\section*{Why is the MSRJD response causal, and how do I get numbers out of it?}

I am modelling a pinned domain wall in a ferroelectric memory oxide as a rigid, overdamped object with position $x$:
\begin{equation}\label{eq:langevin}
\dot x=f(x)+\mu h(t)+\xi(t),\qquad f=-\mu U',\qquad U=\tfrac12kx^2+\tfrac14bx^4 .
\end{equation}
The noise is Gaussian with zero mean and $\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t')$, where $D=\mu k_BT$. A displacement $x$ turns the polarization from $-P$ to $+P$ in a volume $Ax$, so a field $E$ along $+P$ exerts the force $h=2PAE$.

My assumed model parameters are $k=0.5$~eV/nm$^2$, $b=0.1$~eV/nm$^4$, $\mu=1$~nm$^2$/(eV\,ns), $P=0.2$~C/m$^2$ and $A=100$~nm$^2$. The wall is in equilibrium at $T=300$~K when a field $E=500$~V/cm is switched on at $t=0$.

How does the Martin--Siggia--Rose--Janssen--De Dominicis (MSRJD) functional follow from this equation, and why is its response causal? To first order in $b$, what are the linear response function and the mean displacement at $t_*=3$~ns, and the final displacement?

\section*{Answer}

\textbf{1. The functional.} Take times $t_n=t_0+n\Delta$, start from $x_0=0$, and use the It\^o convention, with the force evaluated at the beginning of each step. Equation~\eqref{eq:langevin} becomes
\begin{equation}
a_n\equiv x_{n+1}-x_n-\Delta\,[f(x_n)+\mu h_n]=\eta_n,\qquad
\langle\eta_n\eta_m\rangle=2D\Delta\,\delta_{nm},
\end{equation}
for $n=0,\dots,N-1$. The matrix $\partial a_n/\partial x_{m+1}$ is triangular with unit diagonal, so the Jacobian is 1 and the path probability is the noise average of $\prod_n\delta(a_n-\eta_n)$. Represent each delta function with an imaginary response field $\hat x_n$, of dimension inverse length, and average:
\begin{equation}
\delta(a_n-\eta_n)=\int_{-i\infty}^{i\infty}\frac{d\hat x_n}{2\pi i}\,e^{-\hat x_n(a_n-\eta_n)},\qquad
\langle e^{\hat x_n\eta_n}\rangle=e^{D\Delta\hat x_n^2}.
\end{equation}
With a real source $j$, the generating functional is
\begin{equation}
Z[j,h]=\int\prod_{n=0}^{N-1}\frac{dx_{n+1}\,d\hat x_n}{2\pi i}\,
\exp\Big(-S+i\Delta\sum_{m=1}^{N}j_mx_m\Big),
\end{equation}
\begin{equation}\label{eq:action}
S=\sum_n\big(\hat x_na_n-D\Delta\hat x_n^2\big)\;\to\;
\int dt\,\big[\hat x(\dot x-f-\mu h)-D\hat x^2\big].
\end{equation}
Averages below use the weight $e^{-S}$, with the $\hat x$ integrals done first.

\textbf{2. Normalization and causality.} Putting $\hat x_n=iy$ gives
\begin{equation}
\int\frac{dy}{2\pi}\,e^{-iya_n-D\Delta y^2}=\frac{e^{-a_n^2/4D\Delta}}{\sqrt{4\pi D\Delta}},
\end{equation}
a normalized Gaussian in $x_{n+1}$. Integrating over $x_N$, then $x_{N-1}$, and so on, yields a factor 1 each time. Hence $Z[0,h]=1$ for every $h$.

By \eqref{eq:action}, differentiating with respect to $h_n$ inserts $\mu\Delta\hat x_n$. All pure response-field correlators therefore vanish:
\begin{equation}
\langle\hat x_{n_1}\cdots\hat x_{n_l}\rangle
=\frac{1}{(\mu\Delta)^l}\frac{\partial^lZ[0,h]}{\partial h_{n_1}\cdots\partial h_{n_l}}=0 .
\end{equation}
The same insertion gives $\Delta^{-1}\partial\langle x_m\rangle/\partial h_n=\mu G_{mn}$, with $G_{mn}=\langle x_m\hat x_n\rangle$. In the continuum,
\begin{equation}
R(t,t')\equiv\frac{\delta\langle x(t)\rangle}{\delta h(t')}\bigg|_{h=0}
=\mu\,\langle x(t)\hat x(t')\rangle_{h=0}.
\end{equation}
In $\langle x_m\rangle$, integrating out $x_N,\dots,x_{m+1}$ removes every $h_n$ with $n\ge m$. Thus $G_{mn}=0$ for $m\le n$, which is causality:
\begin{equation}
R(t,t')=0\quad\text{for }t\le t'.
\end{equation}
A closed response loop $G_{n_1n_2}G_{n_2n_3}\cdots G_{n_ln_1}$ vanishes as well, because a nonzero value would require $n_1>n_2>\dots>n_l>n_1$. This includes the single factor $G_{nn}$.

\textbf{3. The response of the wall.} Expand in $b$ at $h=0$, and in each order take $\Delta\to0$ and $t_0\to-\infty$, so that the state is stationary. For $b=0$, each step multiplies a displacement by $1-\Delta/\tau$, where $\tau=1/(\mu k)$. Then $G_{mn}=(1-\Delta/\tau)^{m-n-1}$ for $m>n$, and in the limit
\begin{equation}
G_0(t)=\theta(t)\,e^{-t/\tau},\qquad
\sigma^2\equiv\langle x^2\rangle_0=2D\int_0^\infty G_0^2\,dt=\frac{k_BT}{k},
\end{equation}
with $\theta(0)=0$. The quartic potential adds $\mu b\int ds\,\hat x x^3$ to $S$, so the first-order correction is
\begin{equation}
\delta G(t)=-\mu b\int ds\,\langle x(t)\,\hat x(0)\,\hat x(s)\,x(s)^3\rangle_0 .
\end{equation}
Apply Wick's theorem. Pairing $\hat x(s)$ with $\hat x(0)$ gives a pure response-field correlator, and pairing it with $x(s)$ gives a closed loop; both are zero. It must therefore pair with $x(t)$. Then $\hat x(0)$ pairs with one of the three factors $x(s)$, and the remaining two give $\sigma^2$:
\begin{equation}
\delta G(t)=-3\mu b\sigma^2\int ds\,G_0(t-s)G_0(s)=-3\mu b\sigma^2\,t\,G_0(t).
\end{equation}
The response at time lag $t$ is
\begin{equation}\label{eq:response}
R(t)=\mu\,\theta(t)\,e^{-t/\tau}\Big(1-\epsilon\,\frac t\tau\Big),\qquad
\epsilon=\frac{3bk_BT}{k^2}.
\end{equation}
Since $U$ is even, $\langle x\rangle=0$ before the step. Afterwards, with $u=t/\tau$ and to first order in both $h$ and $b$,
\begin{equation}\label{eq:step}
\langle x(t)\rangle=h\int_0^tR(s)\,ds
=\frac hk\Big\{1-e^{-u}-\epsilon\big[1-(1+u)e^{-u}\big]\Big\}.
\end{equation}

\textbf{4. Numbers.} With $k_BT=0.0259$~eV, the model wall has
\begin{align}
\tau&=\frac{1}{(1\ \mathrm{nm^2\,eV^{-1}\,ns^{-1}})(0.5\ \mathrm{eV\,nm^{-2}})}=2\ \mathrm{ns},\\
\epsilon&=\frac{3\,(0.1\ \mathrm{eV\,nm^{-4}})(0.0259\ \mathrm{eV})}{(0.5\ \mathrm{eV\,nm^{-2}})^2}=0.0310,\\
h&=2PAE=0.0125\ \mathrm{eV/nm},\qquad h/k=0.0250\ \mathrm{nm}.
\end{align}
At $t_*$ we have $u=1.50$, and \eqref{eq:response} and \eqref{eq:step} give
\begin{align}
R(t_*)&=0.213\ \mathrm{nm^2/(eV\,ns)},\\
\langle x(t_*)\rangle&=0.0191\ \mathrm{nm},\\
\langle x(\infty)\rangle&=\frac hk\,(1-\epsilon)=0.02419\ \mathrm{nm}.
\end{align}

\textbf{5. Check.} For $D=\mu k_BT$ and constant $h$, the stationary solution of the Fokker--Planck equation belonging to \eqref{eq:langevin} is the Boltzmann distribution. Numerical integration, with no expansion in $b$ or $h$, gives
\begin{equation}
\langle x\rangle_{\mathrm{eq}}
=\frac{\int dx\,x\,e^{-(U-hx)/k_BT}}{\int dx\,e^{-(U-hx)/k_BT}}
=0.02425\ \mathrm{nm},
\end{equation}
which exceeds the first-order final displacement by 0.23\,\%.

The final displacement is plotted against $b$ at fixed $k=0.5$~eV/nm$^2$, $T=300$~K and $h=0.0125$~eV/nm, both to first order and from the Boltzmann average. The two curves leave the harmonic value $h/k$ together and still nearly coincide for the model wall, where $\epsilon=0.0310$. At larger $b$ the Boltzmann average bends away above the straight first-order line, so the expansion increasingly overestimates how much the quartic term stiffens the wall.

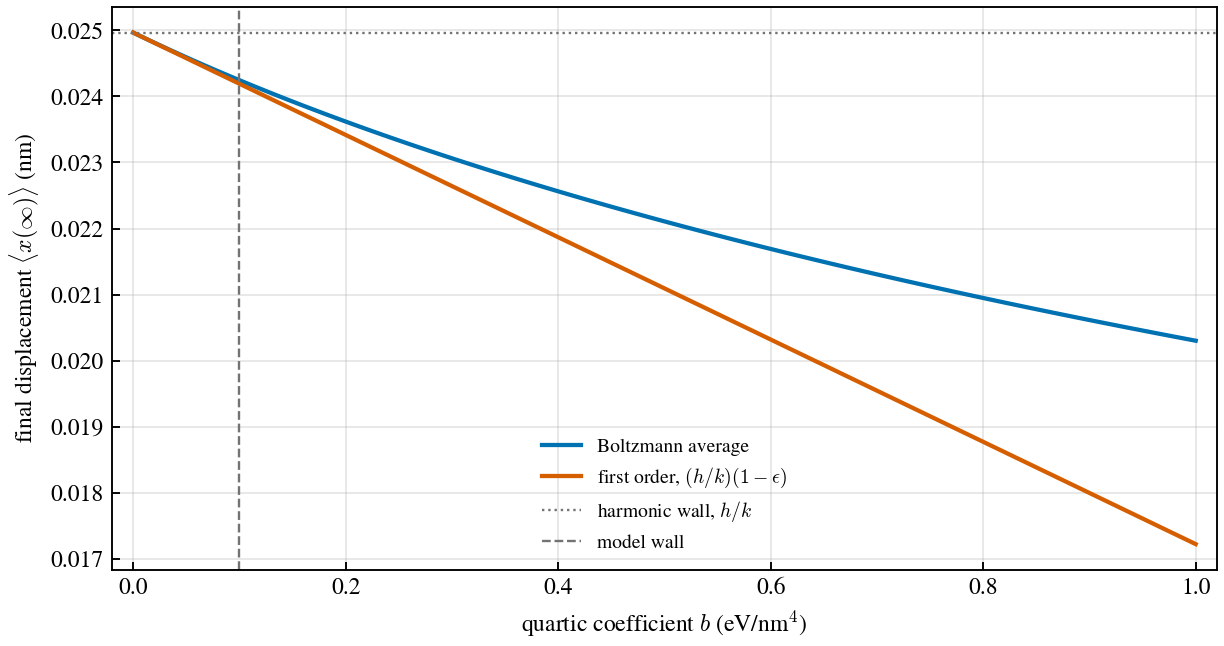

